Dear colleague,

The rate at which an ortho–para imbalance decays in a gas follows either from a density-matrix equation or from counting free flights between collisions. I derive it both ways, apply it to two models that stand for $^{12}\mathrm{CH_3F}$ and $^{13}\mathrm{CH_3F}$, and then set out what each route assumes.

## The states and the coupling

Take a symmetric top with three identical spin-1/2 nuclei arranged around its axis, in a totally symmetric electronic and vibrational state. Let $P_{ij}$ exchange spins $i$ and $j$, let $C$ permute the three spins cyclically, and let $\mathbf I$ be their total spin in units of $\hbar$. Dirac's identity $P_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j$ gives $\mathbf I^2=\tfrac34+P_{12}+P_{13}+P_{23}$. Three such spins have no totally antisymmetric state, so the antisymmetriser $1+C+C^2-P_{12}-P_{13}-P_{23}$ vanishes, and

$$\mathbf I^2=\tfrac74+C+C^2 .$$

The eigenvalue $C=1$ thus belongs to $I=3/2$, the ortho isomer, and $C=e^{\pm2\pi i/3}$ to $I=1/2$, the para isomer. A cyclic permutation of three fermions is even and must leave the total wave function unchanged. It multiplies a rotational state with axial angular momentum $\hbar K$ by $e^{\pm2\pi iK/3}$. Ortho states therefore have $K$ equal to a multiple of 3, and para states have the other values.

A perturbation that does not act on the spins commutes with $\mathbf I^2$ and cannot convert one isomer into the other. The intramolecular spin–spin and spin–rotation terms couple each spin to a field that depends on where its nucleus sits. They need not be invariant under a permutation of the spins alone, so they can connect the isomers. I write

$$H=H_0+\hbar V,\qquad \omega_{ab}=\frac{E_a-E_b}{\hbar}. \tag{1}$$

Here $H_0$ contains everything that conserves the isomer, and $V$ connects ortho to para with no elements inside either. The labels $a$ (ortho) and $b$ (para) denote individual eigenstates of $H_0$, magnetic quantum numbers included, with energies $E_a$ and $E_b$. Both $V_{ab}$ and $\omega_{ab}$ are angular frequencies. The Boltzmann weights are normalised within each isomer:

$$W_a=\frac{e^{-E_a/k_BT}}{Z_o},\qquad W_b=\frac{e^{-E_b/k_BT}}{Z_p},\qquad \sum_aW_a=\sum_bW_b=1 . \tag{2}$$

Let $N_o$ and $N_p=1-N_o$ be the ortho and para fractions, and let $\Gamma$ be the rate at which collisions damp the amplitude of an ortho–para coherence. The claim is that a departure of $N_o$ from its stationary value decays as $e^{-\gamma t}$, with

$$\boxed{\;\gamma=\sum_{a,b}\frac{2\Gamma\,|V_{ab}|^2}{\Gamma^2+\omega_{ab}^2}\,(W_a+W_b)\;} \tag{3}$$

## First route: the density matrix

The one-molecule density matrix obeys

$$\frac{d\rho}{dt}=-\frac{i}{\hbar}[H_0,\rho]-i[V,\rho]+S , \tag{4}$$

where $S$ is the collision term. I ask three things of it. Collisions conserve the isomer, so $\sum_aS_{aa}=\sum_bS_{bb}=0$. They damp each ortho–para coherence separately, so $S_{ab}=-\Gamma\rho_{ab}$. They keep each isomer internally thermal, so

$$\rho_{aa'}=\delta_{aa'}N_oW_a,\qquad \rho_{bb'}=\delta_{bb'}N_pW_b . \tag{5}$$

Take the trace of (4) over the ortho states. The $H_0$ term has no diagonal elements, and the collision term sums to zero. What remains is

$$\frac{dN_o}{dt}=-i\sum_{a,b}\left(V_{ab}\rho_{ba}-\rho_{ab}V_{ba}\right)=-2\sum_{a,b}\operatorname{Im}\left(V_{ba}\rho_{ab}\right). \tag{6}$$

Conversion is thus carried by the coherences $\rho_{ab}$. Their equation contains

$$[V,\rho]_{ab}=\sum_{b'}V_{ab'}\rho_{b'b}-\sum_{a'}\rho_{aa'}V_{a'b}=-V_{ab}D_{ab},$$

where (5) has been used and $D_{ab}=N_oW_a-N_pW_b$ is the population difference of the pair. The $ab$ element of (4) becomes

$$\frac{d\rho_{ab}}{dt}=-(\Gamma+i\omega_{ab})\rho_{ab}+iV_{ab}D_{ab}, \tag{7}$$

with the solution

$$\rho_{ab}(t)=\rho_{ab}(0)\,e^{-(\Gamma+i\omega_{ab})t}+iV_{ab}\int_0^t e^{-(\Gamma+i\omega_{ab})s}D_{ab}(t-s)\,ds .$$

For $t\gg1/\Gamma$ the initial value has died away and the upper limit can be sent to infinity. The kernel has a memory of length $1/\Gamma$, whereas $D_{ab}$ changes on the time scale $1/\gamma$. Under the premise $\gamma\ll\Gamma$, the factor $D_{ab}$ comes out of the integral:

$$\rho_{ab}=\frac{iV_{ab}D_{ab}}{\Gamma+i\omega_{ab}} . \tag{8}$$

Since the imaginary part of $i/(\Gamma+i\omega)$ is $\Gamma/(\Gamma^2+\omega^2)$, inserting (8) in (6) gives

$$\frac{dN_o}{dt}=-\sum_{a,b}R_{ab}\left(N_oW_a-N_pW_b\right),\qquad R_{ab}=\frac{2\Gamma|V_{ab}|^2}{\Gamma^2+\omega_{ab}^2}. \tag{9}$$

Define the one-way rates $k_{o\to p}=\sum R_{ab}W_a$ and $k_{p\to o}=\sum R_{ab}W_b$. With $N_p=1-N_o$, equation (9) reads

$$\frac{dN_o}{dt}=k_{p\to o}-(k_{o\to p}+k_{p\to o})\,N_o .$$

A departure from the stationary value therefore decays at the rate $k_{o\to p}+k_{p\to o}$, which is (3). The factor $W_a+W_b$ appears because an excess of ortho molecules both increases the forward flow and reduces the backward flow.

## Second route: free flights and interruptions

Now I set aside (4) and follow one molecule, which evolves by the Schrödinger equation between collisions. The collisions are instantaneous and form a Poisson process of rate $\nu$, independent of the molecular state. Each one keeps the probability of being ortho, erases all coherences, and redistributes the molecule within each isomer according to (2).

A flight thus starts from a statistical mixture of eigenstates of $H_0$. Suppose it starts in $a$. In the interaction picture, to first order in $V$, the amplitude of $b$ obeys $i\dot c_b=V_{ba}e^{-i\omega_{ab}t}$, so after a time $s$

$$c_b(s)=\frac{V_{ba}}{\omega_{ab}}\left(e^{-i\omega_{ab}s}-1\right).$$

The probability of the transition is

$$\mathcal P_{ab}(s)=\frac{2|V_{ab}|^2}{\omega_{ab}^2}\left(1-\cos\omega_{ab}s\right). \tag{10}$$

The transition from $b$ to $a$ has the same probability, because $|V_{ba}|=|V_{ab}|$ and (10) is even in $\omega_{ab}$.

If the ortho probability is $n$ at the start of a flight, a time $s$ later it is

$$n-\sum_{a,b}\mathcal P_{ab}(s)\left[nW_a-(1-n)W_b\right].$$

Compare two samples that differ in their initial ortho fraction, and call the difference $x$. The term independent of $n$ cancels, so a flight multiplies $x$ by $1-Q(s)$, where

$$Q(s)=\sum_{a,b}(W_a+W_b)\,\mathcal P_{ab}(s). \tag{11}$$

Let both samples be freshly redistributed at time zero, and sort the molecules at time $t$ by their last collision. With probability $e^{-\nu t}$ a molecule has had none. With probability $\nu e^{-\nu s}ds$ its last collision took place between $s$ and $s+ds$ earlier. Since collisions do not select the state, the molecules that collided then carried the mean difference $x(t-s)$. Adding these cases gives the renewal equation

$$x(t)=e^{-\nu t}\,[1-Q(t)]\,x(0)+\int_0^t\nu e^{-\nu s}\,[1-Q(s)]\,x(t-s)\,ds . \tag{12}$$

Seek a late-time solution $x\propto e^{-\gamma t}$ with $\gamma<\nu$. The first term decays faster than $x$ and drops out, leaving

$$1=\frac{\nu}{\nu-\gamma}-\nu\int_0^\infty e^{-(\nu-\gamma)s}Q(s)\,ds ,$$

or, rearranged,

$$\gamma=\nu(\nu-\gamma)\int_0^\infty e^{-(\nu-\gamma)s}Q(s)\,ds . \tag{13}$$

The integral needed is, for any $\lambda>0$,

$$\int_0^\infty e^{-\lambda s}\mathcal P_{ab}(s)\,ds=\frac{2|V_{ab}|^2}{\omega_{ab}^2}\left(\frac1\lambda-\frac{\lambda}{\lambda^2+\omega_{ab}^2}\right)=\frac{2|V_{ab}|^2}{\lambda(\lambda^2+\omega_{ab}^2)} . \tag{14}$$

Because $Q$ is already of second order in $V$, the rate to that order follows on replacing $\nu-\gamma$ by $\nu$ on the right of (13):

$$\gamma=\sum_{a,b}\frac{2\nu|V_{ab}|^2}{\nu^2+\omega_{ab}^2}\,(W_a+W_b).$$

It remains to identify $\nu$. With $V$ switched off, a coherence survives for a time $t$ in those molecules that have not collided, which are a fraction $e^{-\nu t}$ of the sample. Its mean amplitude decays at the rate $\nu$, so $\Gamma=\nu$, and we have (3) again.

## Pressure dependence and the two isotopologues

For binary collisions in an ideal gas at fixed temperature and composition, $\Gamma=gp$, where $p$ is the pressure and $g$ a constant. Keep a single pair, and write $v=|V_{ab}|$, $\omega=|\omega_{ab}|$ and $w=W_a+W_b$. Then (3) becomes

$$\gamma=\gamma_{\max}\frac{2\,p/p_*}{1+(p/p_*)^2},\qquad p_*=\frac{\omega}{g},\qquad \gamma_{\max}=\frac{v^2w}{\omega}. \tag{15}$$

The rate peaks at $p=p_*$, where $\Gamma=\omega$.

For $\Gamma\ll\omega$ it is $2\Gamma v^2w/\omega^2$, linear in pressure. In the language of flights, (10) oscillates many times between collisions and averages to $2v^2/\omega^2$, so each additional collision adds the same amount of conversion.

For $\Gamma\gg\omega$ it is $2v^2w/\Gamma$, inverse in pressure. The flights are now so short that (10) reduces to $v^2s^2$, whose mean is $2v^2/\nu^2$. The yield per flight falls faster than the number of flights grows. With several pairs, the sum is linear when $\Gamma$ is far below every gap in it and inverse when $\Gamma$ is far above them all.

Isotopic substitution can change both the gap and the coupling. A rigid top with angular momentum quantum number $J$ and rotational constants $A$ and $B$ has $E/h=BJ(J+1)+(A-B)K^2$. At fixed geometry, changing the mass of a nucleus on the axis leaves $A$ unchanged and shifts $B$ by some $\delta B$. The gap moves by

$$\delta\omega_{ab}=2\pi\,\delta B\left[J_a(J_a+1)-K_a^2-J_b(J_b+1)+K_b^2\right].$$

This shift does not shrink with the gap, so it can change a nearly degenerate pair's gap by a large factor. If the substituted nucleus also brings a spin, it adds spin–spin terms to $V$.

To show you the consequences, I take two single-pair models, with model 12 standing for $^{12}\mathrm{CH_3F}$ and model 13 for $^{13}\mathrm{CH_3F}$. All their parameters are assumed, and the results belong to the models, not to the real molecules.

- Model 12 has $\omega/2\pi$ = 2000 MHz and $v/2\pi$ = 50 kHz.
- Model 13 has $\omega/2\pi$ = 100 MHz and $v/2\pi$ = 70 kHz.
- Both have $g/2\pi$ = 200 kHz/Pa and the weights $W_a=W_b$ = 0.001, at a temperature of 300 K.

Model 13 peaks at 500 Pa with $\gamma_{\max}$ = 0.616 s⁻¹. Model 12 peaks at 10 kPa with $\gamma_{\max}$ = 0.0157 s⁻¹. Equation (3) gives these rates:

| $p$ (Pa) | $\gamma_{12}$ (s⁻¹) | $\gamma_{13}$ (s⁻¹) | $\gamma_{13}/\gamma_{12}$ |
|---|---|---|---|
| 50 | 1.57 × 10⁻⁴ | 0.122 | 776 |
| 500 | 0.00157 | 0.616 | 393 |
| 2000 | 0.00604 | 0.290 | 48.0 |
| 10000 | 0.0157 | 0.0614 | 3.91 |
| 100000 | 0.00311 | 0.00616 | 1.98 |

At low pressure the ratio tends to $(v_{13}\omega_{12}/v_{12}\omega_{13})^2$ = 784. At high pressure the gaps drop out and it tends to $(v_{13}/v_{12})^2$ = 1.96. Between the two peaks, raising the pressure slows the conversion in model 13 and speeds it up in model 12.

The plot below shows $\gamma$ from (15) against pressure for both models on logarithmic axes, with $g/2\pi$ = 200 kHz/Pa and $W_a=W_b$ = 0.001 held fixed. Each curve rises in proportion to $p$, turns over at its own $p_*$, where $\Gamma=\omega$, and then falls as $1/p$. The curves are therefore parallel far below and far above both peaks, and their ratio shrinks from 784 to 1.96 mostly between the marked pressures of 500 Pa and 10 kPa.

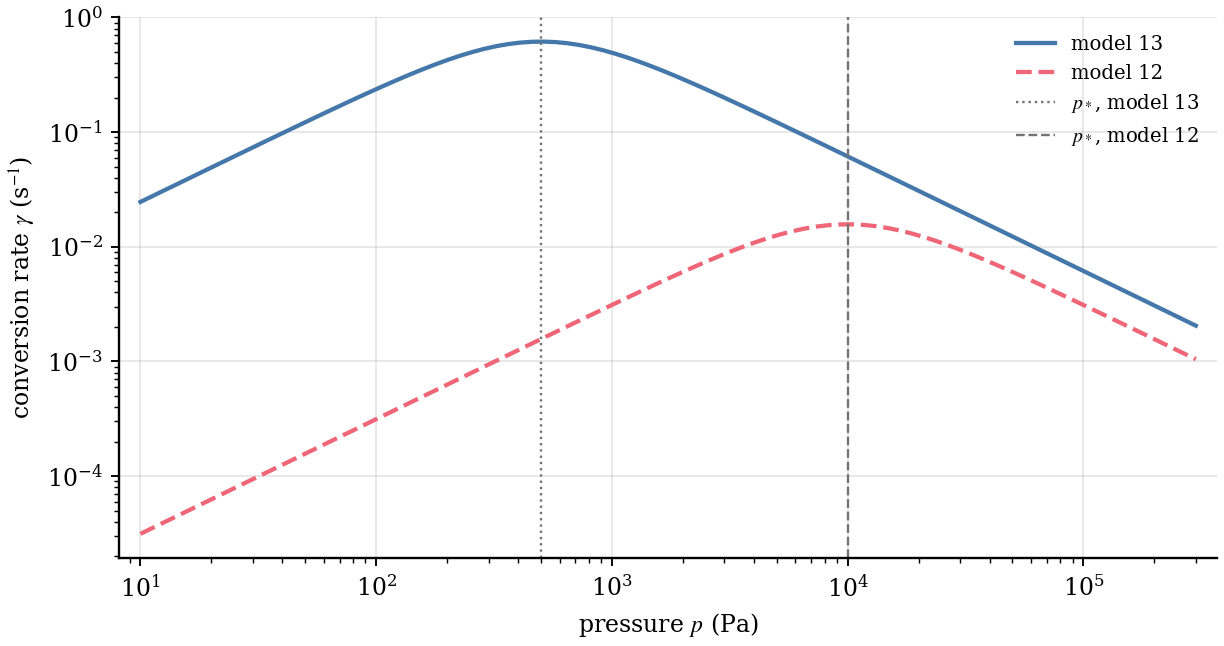

For your analysis, (15) can be rewritten as

$$\frac{p}{\gamma}=\frac{p_*}{2\gamma_{\max}}\left(1+\frac{p^2}{p_*^2}\right).$$

A single pair gives a straight line when you plot $p/\gamma$ against $p^2$, and its intercept and slope fix $p_*$ and $\gamma_{\max}$. To extract $\omega$ and $v$ from them you need $g$ and $w$ independently. Data confined to the linear regime fix the single combination $gv^2w/\omega^2$.

## What each route assumes

**Both routes** assume that collisions conserve the isomer and that the time-independent intramolecular $V$ is the sole cause of conversion. Both neglect any collisional shift of $\omega_{ab}$, and both describe times long compared with $1/\Gamma$.

Both also restrict the gaps. By (2), $W_b/W_a=(Z_o/Z_p)\,e^{\hbar\omega_{ab}/k_BT}$. The stationary ratio $N_o/N_p=k_{p\to o}/k_{o\to p}$ is therefore $Z_o/Z_p$ times a weighted mean of $e^{\hbar\omega_{ab}/k_BT}$. To recover the thermal ratio $Z_o/Z_p$, I take as a premise that the pairs kept in (3) have $\hbar|\omega_{ab}|\ll k_BT$. For the larger of the two model gaps, $\hbar\omega/k_BT$ is 3.2 × 10⁻⁴.

**The density-matrix route** assumes that each coherence decays exponentially, without being fed by other coherences. It assumes through (5) that thermalisation within an isomer is fast compared with the conversion rates out of individual states, $\sum_bR_{ab}$ and $\sum_aR_{ab}$. It assumes $\gamma\ll\Gamma$ in passing to (8).

It makes no statement about the effect of a single collision, so thermalisation may take many collisions and need not proceed at the rate $\Gamma$. Nor does any step compare the damping of different pairs, so (3) also holds with a separate $\Gamma_{ab}$ in each term.

**The free-flight route** assumes more about collisions: they are instantaneous, they occur at one rate for all states, and each fully dephases and thermalises the molecule. It needs the Poisson statistics as well. If collisions came at equal intervals $\tau$, each flight would multiply $x$ by $1-Q(\tau)$, and for small $Q$ the rate would be $Q(\tau)/\tau$. For a single pair this vanishes at $\omega\tau=2\pi$, whereas (3) has no such zero. The Lorentzian denominator comes from the exponential distribution of flight times, just as it comes from exponential damping in the first route.

The use of (10) further assumes weak mixing during a flight. The mean transition probability out of any state, such as $\sum_b2|V_{ab}|^2/(\nu^2+\omega_{ab}^2)$, must be small compared with unity.

Equation (13) itself does not rest on that expansion, so for a single pair this route can measure its own error. Rabi's two-level formula is (10) with $\omega^2$ replaced by $\omega^2+4v^2$, both in the prefactor and in the oscillation frequency. Equations (13) and (14) then give

$$\gamma=\frac{2\nu v^2w}{(\nu-\gamma)^2+\omega^2+4v^2}. \tag{16}$$

Call the value from (3) $\gamma_0$. Expanding (16) to the next order in $v^2$ yields

$$\frac{\gamma}{\gamma_0}\simeq1-\frac{4v^2}{\nu^2+\omega^2}\left(1-\frac{w\nu^2}{\nu^2+\omega^2}\right).$$

Since $0\le w\le2$, the leading relative correction is at most $4v^2/(\nu^2+\omega^2)$ in magnitude. Among the entries of the table this bound is largest for model 13 at 50 Pa. There the root of (16) lies below $\gamma_0$ by a fraction 1.9 × 10⁻⁶, and $\gamma_0/\Gamma$ is 1.9 × 10⁻⁹.

Finally, averaging the random interruptions of the second route gives the collision term $S=\nu(\rho_{\mathrm{th}}-\rho)$, where $\rho_{\mathrm{th}}$ is the diagonal matrix (5) built from the current $N_o$ and $N_p$. This term conserves the isomer, damps coherences at the rate $\nu$ and thermalises at that same rate, so it is a special case of the collision term of the first route. The $\Gamma$ that you extract with (3) is therefore a decoherence rate, and reading it as a collision frequency requires the second route's additional premise that every collision erases the coherence.